Long-range behaviour of Gordon–Kim potentials: limits and scaling

1. The model

Atomic units are used, with lengths in bohr (a₀) and energies in hartree (E_h) unless another unit is named. Two ions A and B lie a distance R apart. Their electron densities ρ_A and ρ_B are spherical and frozen, and the density of the pair is their sum. The energy consists of the classical electrostatic energy, the Thomas–Fermi kinetic energy and the Dirac exchange energy, with no correlation or gradient term. Subtracting the energies of the separate ions gives the Gordon–Kim interaction

E(R) = E_C + E_T + E_X,  E_T = C_T J_(5/3),  E_X = −C_X J_(4/3),  (1)

J_p = ∫ [(ρ_A + ρ_B)^p − ρ_A^p − ρ_B^p] d³r.  (2)

Here E_C is the electrostatic interaction, C_T = (3/10)(3π²)^(2/3) and C_X = (3/4)(3/π)^(1/3). On quantities that depend on p, the subscripts T and X stand for p = 5/3 and p = 4/3.

The ions are O²⁻, of charge −q with q = 2. Each density is prepared inside a Watson sphere, a thin shell of charge +q and radius R_W. The shell fixes the density and takes no part in the pair energy (1). Within the shell the potential energy of an electron is lowered by q/R_W. We assume that the outermost level of the model ion lies an energy Δ above the vacuum level without the shell, and that it receives this whole shift. Its binding energy is then ε = q/R_W − Δ.

A distant electron sees the nucleus, nine other electrons and the shell, a net charge of +1. Up to terms of relative order r⁻², its radial function w obeys −w″/2 − w/r = −εw, whose decaying solution behaves as r^(1/κ) e^(−κr) with κ = √(2ε). The density w²/r² therefore falls as r^(4/ζ − 2) e^(−ζr), where

ζ = 2κ = √[8(q/R_W − Δ)].  (3)

Section 2 shows that the power of r leaves the decay rates of J_p unchanged. The model keeps the exponential and represents each ion by a point core of charge Z and a cloud of N = Z + q electrons,

ρ(r) = ρ₀ e^(−ζr),  ρ₀ = Nζ³/(8π).  (4)

The assumed parameters are Z = 6 (the nucleus with its 1s pair, which does not enter J_p), N = 8, R_W = 2.5 a₀ and Δ = 0.2 E_h. They give ζ = 2.19 a₀⁻¹ and ρ₀ = 3.35 a₀⁻³. The energies and distances quoted below belong to this model ion.

2. Signs and decay rates

Let ρ_> and ρ_< be the larger and the smaller density at a point, and put u = ρ_</ρ_>. The integrand of (2) is ρ_>^p φ(u), with φ(u) = (1 + u)^p − 1 − u^p. For 1 < p < 2,

φ″(u) = p(p − 1)[(1 + u)^(p−2) − u^(p−2)] < 0.

A concave function lies above its chord and below its tangent. Since φ(0) = 0, φ′(0) = p and φ(1) = 2^p − 2,

(2^p − 2) ρ_>^(p−1) ρ_< ≤ ρ_>^p φ(u) ≤ p ρ_>^(p−1) ρ_<.  (5)

Thus J_p is positive: at every separation E_T is positive and E_X is negative.

The same bounds fix the decay rate γ_p = −lim (ln J_p)/R for R → ∞. Allow for the moment two different exponents ζ_A and ζ_B, as for two different Watson radii, and let r_A and r_B be the distances from the nuclei. By Laplace's method, γ_p R is the minimum over space of

(p − 1) min(ζ_A r_A, ζ_B r_B) + max(ζ_A r_A, ζ_B r_B).

This expression increases with both distances, so its minimum lies on the segment between the nuclei. There it is piecewise linear, and the candidates are the two ends and the point where ζ_A r_A = ζ_B r_B. Hence

γ_p = min[pζ_Aζ_B/(ζ_A + ζ_B), ζ_A, ζ_B].  (6)

Powers of r in the tails add terms of order ln R to ln J_p and drop out of the limit.

The interior point gives the minimum as long as the larger exponent is less than 1/(p − 1) times the smaller. This crossover ratio is 3/2 for the kinetic term and 3 for exchange. Below a ratio of 3, exchange decays more slowly than the kinetic term. From 3 upwards both rates equal the smaller exponent, and the rates no longer decide the sign of the sum. For equal tails, the case treated from here on,

γ_T = 5ζ/6,  γ_X = 2ζ/3.  (7)

3. Dimensional analysis and reduction to one integral

The problem contains three lengths, R, 1/ζ and a₀. Besides the charges it therefore has two dimensionless groups, which we take as ζa₀ and

x = ζR/2.

Measuring lengths in units of 1/ζ in (2) gives J_p = ρ₀^p ζ⁻³ F_p(x), with F_p dimensionless. Then

E_T = C_T (N/8π)^(5/3) ζ² F_T(x),  E_X = −C_X (N/8π)^(4/3) ζ F_X(x).  (8)

At fixed x the kinetic term scales as an inverse length squared, while exchange and electrostatics scale as an inverse length. The ratio of the two local terms is

|E_X|/E_T = S(x)/Λ,  S = F_X/F_T,

Λ = (C_T/C_X) ρ₀^(1/3) = (2π/5)(3πN/8)^(1/3) ζ.  (9)

The ion enters this competition through the single number Λ, which is 5.82 for the model.

To find F_p, use the spheroidal coordinates λ = (r_A + r_B)/R ≥ 1 and μ = (r_A − r_B)/R, with −1 ≤ μ ≤ 1. The volume element is 2π(R/2)³(λ² − μ²) dλ dμ, and the densities are ρ₀ e^(−xλ) e^(∓xμ). The integrand of (2) factorises into ρ₀^p e^(−pxλ) g_p(xμ), where

g_p(t) = (2 cosh t)^p − 2 cosh pt.

The integral over λ is

∫₁^∞ (λ² − μ²) e^(−pxλ) dλ = e^(−px) [(1 − μ²)/(px) + 2/(px)² + 2/(px)³].

With t = xμ and the evenness of g_p, this leaves

F_p(x) = (4π/p) (e^(−px)/x) ∫₀^x g_p(t) (x² − t² + 2x/p + 2/p²) dt.  (10)

On the segment between the nuclei, t is the distance from the midpoint in units of 1/ζ, and the nuclei lie at t = ±x.

4. Small x: merging clouds

Near t = 0, g_p = 2^p − 2 + (2^(p−1)p − p²)t² + O(t⁴). Insert this in (10) and expand e^(−px). The terms in x and x³ cancel, and

F_p(x) = (8π/p³)(2^p − 2)[1 − b_p x² + O(x⁴)],

b_p = 2^p p(p − 1)/[6(2^p − 2)].  (11)

The value at x = 0 is the result of doubling one density, since ∫ρ^p d³r = 8πρ₀^p/(pζ)³. Both local terms stay finite as R → 0. The curvatures are b_T = 0.500 and b_X = 0.359, so the kinetic term falls off faster already at the start:

S(x) = Λ_c [1 + (b_T − b_X)x² + O(x⁴)],

Λ_c = (5/4)³ (2^(4/3) − 2)/(2^(5/3) − 2) = 0.864.  (12)

5. Large x: overlapping tails

For t > 0 the binomial series gives

g_p(t) = Σ_(n≥1) binom(p, n) e^(−s_n t) − e^(−pt),  s_n = 2n − p.  (13)

For p < 2 every term decays. We may therefore write the integral in (10) as one from 0 to ∞ minus one from x to ∞. The first needs two moments,

G_p = ∫₀^∞ g_p dt,  h_p = (1/G_p) ∫₀^∞ t² g_p dt.

Both follow from the cosine transform of g_p. For p < 0, Euler's beta integral gives

∫₀^∞ (2 cosh t)^p cos kt dt = Γ(−p/2 + ik/2) Γ(−p/2 − ik/2)/[4Γ(−p)].

Subtracting e^(pt) from (2 cosh t)^p adds p/(p² + k²) to the right side and makes the integral analytic in p up to p = 2. For 0 < p < 2, subtracting e^(−pt) as well removes the added term again. The quotient of gamma functions is thus the cosine transform of g_p, and its expansion to order k² yields

G_p = Γ(−p/2)²/[4Γ(−p)],  h_p = ψ′(−p/2)/2,  (14)

where ψ′ is the trigamma function. The values are G_T = 4.626, G_X = 1.325, h_T = 19.38 and h_X = 6.173.

The part from x to ∞ is integrated term by term with

∫_x^∞ e^(−st) (x² − t² + 2x/p + 2/p²) dt = −2e^(−sx) [(p − s)/(ps²)] [x + (p + s)/(ps)].

This vanishes for s = p, so the last term of (13) contributes nothing. The result, valid for all x > 0, is

F_p(x) = (4π/p) G_p e^(−px) [x + 2/p + (2/p² − h_p)/x]
  + (16π/p²) Σ_(n≥1) binom(p, n) [(p − n)/s_n²] e^(−2nx) [1 + 2n/(p s_n x)].  (15)

Its leading terms give the long-range laws

E_T = K_T x e^(−5x/3) [1 + 6/(5x) + O(x⁻²)],

E_X = −K_X x e^(−4x/3) [1 + 3/(2x) + O(x⁻²)],  (16)

with K_T = (12π/5) G_T C_T (N/8π)^(5/3) ζ² and K_X = 3π G_X C_X (N/8π)^(4/3) ζ. For the model, K_T = 71.3 E_h and K_X = 4.39 E_h. In terms of R, the kinetic term decays as R e^(−5ζR/6) and the exchange term as −R e^(−2ζR/3), in agreement with (7).

The factor R has a geometrical origin. At a distance d from the axis in the midplane, r_A ≈ R/2 + d²/R, so the integrand extends to d² of order R/ζ. Along the axis it extends over a length of order 1/ζ. The contributing region is a disc with a volume of order R/ζ². Because of this factor the local decay rate, −d ln J_p/dR = pζ/2 − 1/R + O(R⁻²), approaches its limit from below.

The axial width also sets the onset of the large-x regime. The root-mean-square width of g_p is √h_p, equal to 4.40 for the kinetic term and 2.48 for exchange. The correction h_p/x² in (15) is small when the nuclei lie well outside this width. The n = 1 term has the relative order e^(−(2−p)x)/x, which dies out on a scale of 3 in x for the kinetic term and 3/2 for exchange. The table gives the leading term of (15), and its whole first line, each divided by the full F_p.

x | leading, T | first line, T | leading, X | first line, X
4 | 1.277 | 0.171 | 0.892 | 0.945
6 | 1.151 | 0.785 | 0.893 | 0.992
8 | 1.083 | 0.929 | 0.901 | 0.998
12 | 1.020 | 0.990 | 0.917 | 1.000
20 | 0.986 | 1.000 | 0.941 | 1.000

In the first row the leading kinetic term is closer to F_T than the whole first line is, because the negative term in h_T and the positive n = 1 term partly cancel. The energies and roots below are computed from (15) with the sum included.

6. The electrostatic term

By Gauss's law, a cloud of the form (4) with unit charge has the potential v(r) = [1 − e^(−ζr)(1 + ζr/2)]/r. This gives the two core–cloud attractions. The average of v over a sphere of radius a centred on the other nucleus is (1/2aR) ∫ r v(r) dr, taken from |R − a| to R + a. Integrating this average over the second cloud gives the repulsion of two unit clouds,

[1 − e^(−2x)(1 + 11x/8 + 3x²/4 + x³/6)]/R.

Adding the core–core repulsion Z²/R and collecting terms, we obtain E_C = q²/R + E_P, with the penetration energy

E_P = (ζ/2x) e^(−2x) [2ZN(1 + x) − N²(1 + 11x/8 + 3x²/4 + x³/6)].  (17)

The two limits are

E_C = Z²/R − ZNζ + 5N²ζ/16 + O(x²) for small x,

E_P = −(N²ζ/12) x² e^(−2x) [1 + 9/(2x) + O(x⁻²)] for large x.  (18)

Define the short-range potential as the interaction minus its point-charge part:

V = E − q²/R = E_T + E_X + E_P.

The decay rates of its three terms are 5ζ/6, 2ζ/3 and ζ. Exchange has the smallest, so V/E_X → 1 and V approaches zero from below. At small R, V behaves as (Z² − q²)/R, which is positive for the model ion. It follows that V changes sign and has a negative minimum. The attraction belongs to V: the full interaction of the two anions tends to q²/R and is repulsive at large R.

7. The crossover from kinetic repulsion to exchange attraction

By (9), the two local terms cancel at a point x₁ where S(x₁) = Λ. The function S starts from Λ_c and grows without bound, so such a point exists for every Λ > Λ_c. For Λ < Λ_c exchange outweighs the kinetic term already at R = 0.

Just above the threshold, (12) gives a square-root law,

x₁ ≈ [(Λ/Λ_c − 1)/(b_T − b_X)]^(1/2).  (19)

For large Λ we use (15). The logarithm of 1 + 2/(px) + (2/p² − h_p)/x² is 2/(px) − h_p/x² + O(x⁻³), and therefore

ln S = ln c + x/3 + 3/(10x) + (h_T − h_X)/x² + O(x⁻³),

where c = 5G_X/(4G_T) = 0.358. Solving ln S = ln Λ by iteration gives

x₁ = x₀ − 9/(10x₀) − 3(h_T − h_X)/x₀² + O(x₀⁻³),  x₀ = 3 ln(Λ/c).  (20)

At leading order this is a condition on the density. When x = x₀, each ion contributes at the midpoint

ρ* = ρ₀ e^(−x₀) = (cC_X/C_T)³ = 7.81 × 10⁻⁴ a₀⁻³,  (21)

a value independent of N and ζ. Exchange takes over once the midpoint density has dropped below ρ*. Doubling N at fixed ζ raises x₀ by ln 2 and moves this point outwards by (2 ln 2)/ζ.

For the model ion x₀ = 8.36, the corrected form (20) gives 7.69, and the numerical root is x₁ = 7.79. The corresponding separation R₁ = 2x₁/ζ is 7.11 a₀, or 3.76 Å.

Penetration shifts the zero of V away from x₁. With η = E_P/E_X, the condition V = 0 reads S(1 + η) = Λ. At large x the slope of ln S is 1/3, so for small η the zero lies at

x_z ≈ x₁ − 3η.  (22)

Inserting the leading terms of (16) and (18) at x₀, and using (21), gives for η the estimate

η₀ = 16π ρ*^(2/3) x₀/(9 C_X G_X ζ²).  (23)

At fixed N this vanishes as (ln ζ)/ζ² for compact ions, and the zero of V merges with x₁. At fixed ζ it grows as ln N. For the model, η₀ = 0.0843, while the full expressions give η = 0.161 at x₁ and a zero at x_z = 7.07.

8. Dependence on the Watson radius

The shell acts on the pair potential through ζ. By (3), the level is bound for R_W < R_c, where R_c = q/Δ = 10 a₀. For a small shell,

ζ = √(8q/R_W) [1 − R_W/(2R_c) + O((R_W/R_c)²)].

In this limit K_T scales as 1/R_W and K_X as R_W^(−1/2), and Λ is large. The crossover R₁ ≈ (6/ζ) ln(Λ/c) shrinks as R_W^(1/2) ln(1/R_W).

At the other end, with δ = 1 − R_W/R_c,

ζ = √(8Δδ) [1 + δ/2 + O(δ²)].

All three decay lengths of V diverge as δ^(−1/2). Since Λ is proportional to ζ, it falls to Λ_c before the level is lost. This happens at ζ = 0.326 a₀⁻¹, or R_W = 9.38 a₀, where the root (19) reaches zero.

The table gives the crossover for the model radius and for three further assumed radii, with Δ, N and Z unchanged.

R_W (a₀) | ζ (a₀⁻¹) | Λ | x₀ | x₁ | R₁ (Å)
2.0 | 2.53 | 6.72 | 8.79 | 8.26 | 3.46
2.5 | 2.19 | 5.82 | 8.36 | 7.79 | 3.76
3.0 | 1.93 | 5.13 | 7.99 | 7.38 | 4.04
4.0 | 1.55 | 4.11 | 7.32 | 6.64 | 4.54

From row to row x₁ decreases while R₁ increases: the growth of the length 1/ζ outweighs the logarithmic fall of x₁.

9. Energies of the O²⁻–O²⁻ pair

Equations (8), (15) and (17) give the following values for R_W = 2.5 a₀.

R (a₀) | q²/R (eV) | E_T (meV) | E_X (meV) | E_P (meV) | V (meV)
5 | 21.8 | 981 | −494 | −297 | 190
6 | 18.1 | 198 | −137 | −44.5 | 16.2
7 | 15.5 | 38.4 | −37.0 | −6.40 | −4.97
8 | 13.6 | 7.25 | −9.76 | −0.895 | −3.41
10 | 10.9 | 0.243 | −0.650 | −0.0163 | −0.424
12 | 9.07 | 0.00772 | −0.0416 | −2.81 × 10⁻⁴ | −0.0342

The short-range potential crosses zero at 6.45 a₀ (3.41 Å). Its minimum lies at 7.16 a₀ (3.79 Å) and has a depth of 5.13 meV. This is less than a thousandth of the point-charge repulsion at the same distance, 15.2 eV.

10. The spurious attraction and the missing R⁻⁶ term

The range of the attraction can be compared with that of the exchange integral between the orbitals that make up the densities. These orbitals fall as e^(−ζr/2), so the product of one on A and one on B is proportional to e^(−xλ) = e^(−x) e^(−x(λ−1)). The last factor is at most 1 and is confined to a region whose volume grows as a power of R. The exchange integral is the Coulomb integral of this product with itself, and it therefore decays as e^(−2x) = e^(−ζR), apart from powers of R.

The Dirac term exceeds this by a factor that grows as e^(ζR/3), again apart from powers. Its slow decay comes from raising the midpoint density to the power 4/3, and it prevails over the kinetic term because 4/3 is less than 5/3. In this sense the long-range attraction is spurious: it is produced by the local functional and outlasts the exchange integral of the same frozen orbitals.

Nor can it represent a dispersion energy. By (16) and (18), RᵐV → 0 for every power m. The expansion of E in inverse powers of R consists of the single term q²/R, and the coefficient of R⁻⁶ is zero. This follows from the premises. Frozen spherical ions have no multipole beyond the charge, and by (5) the local terms vanish where the densities do not overlap.

If a separate term −C₆/R⁶ is added to (1), it overtakes exchange at large R for any positive C₆. With the leading term of (16), the two are equal where

x⁷ e^(−4x/3) = D,  D = C₆(ζ/2)⁶/K_X.  (24)

The left side has its maximum, 100, at x = 21/4. For larger D there is no root, and the added term exceeds the leading exchange term at all distances. For small D, put L = ln(1/D); one iteration of the logarithm of (24) gives the outer root as x ≈ (3/4)[L + 7 ln(3L/4)].

An assumed C₆ = 50 E_h a₀⁶ gives D = 19.7. With the full E_X, the outer crossing lies at R = 8.99 a₀ (4.75 Å), beyond R₁. For the model pair, exchange outweighs the kinetic repulsion from 3.76 Å onwards, and beyond 4.75 Å it is itself smaller than the added R⁻⁶ term.

Both crossings follow from the different rates of decay, as the figure shows with the magnitudes of E_T, E_X, E_P and the added term on a logarithmic scale, for the model ion (R_W = 2.5 a₀) and C₆ = 50 E_h a₀⁶. The three terms of V are nearly straight lines whose decay rates approach 5ζ/6, 2ζ/3 and ζ, so exchange, the slowest, overtakes the kinetic term at R₁ = 7.11 a₀. The power law flattens with distance and exceeds all three beyond 8.99 a₀.

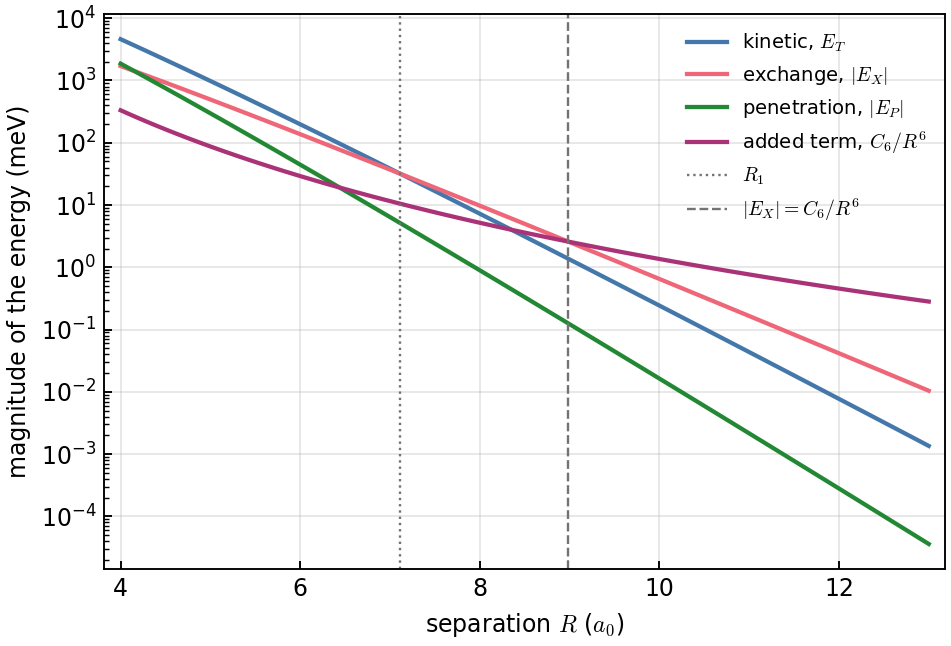

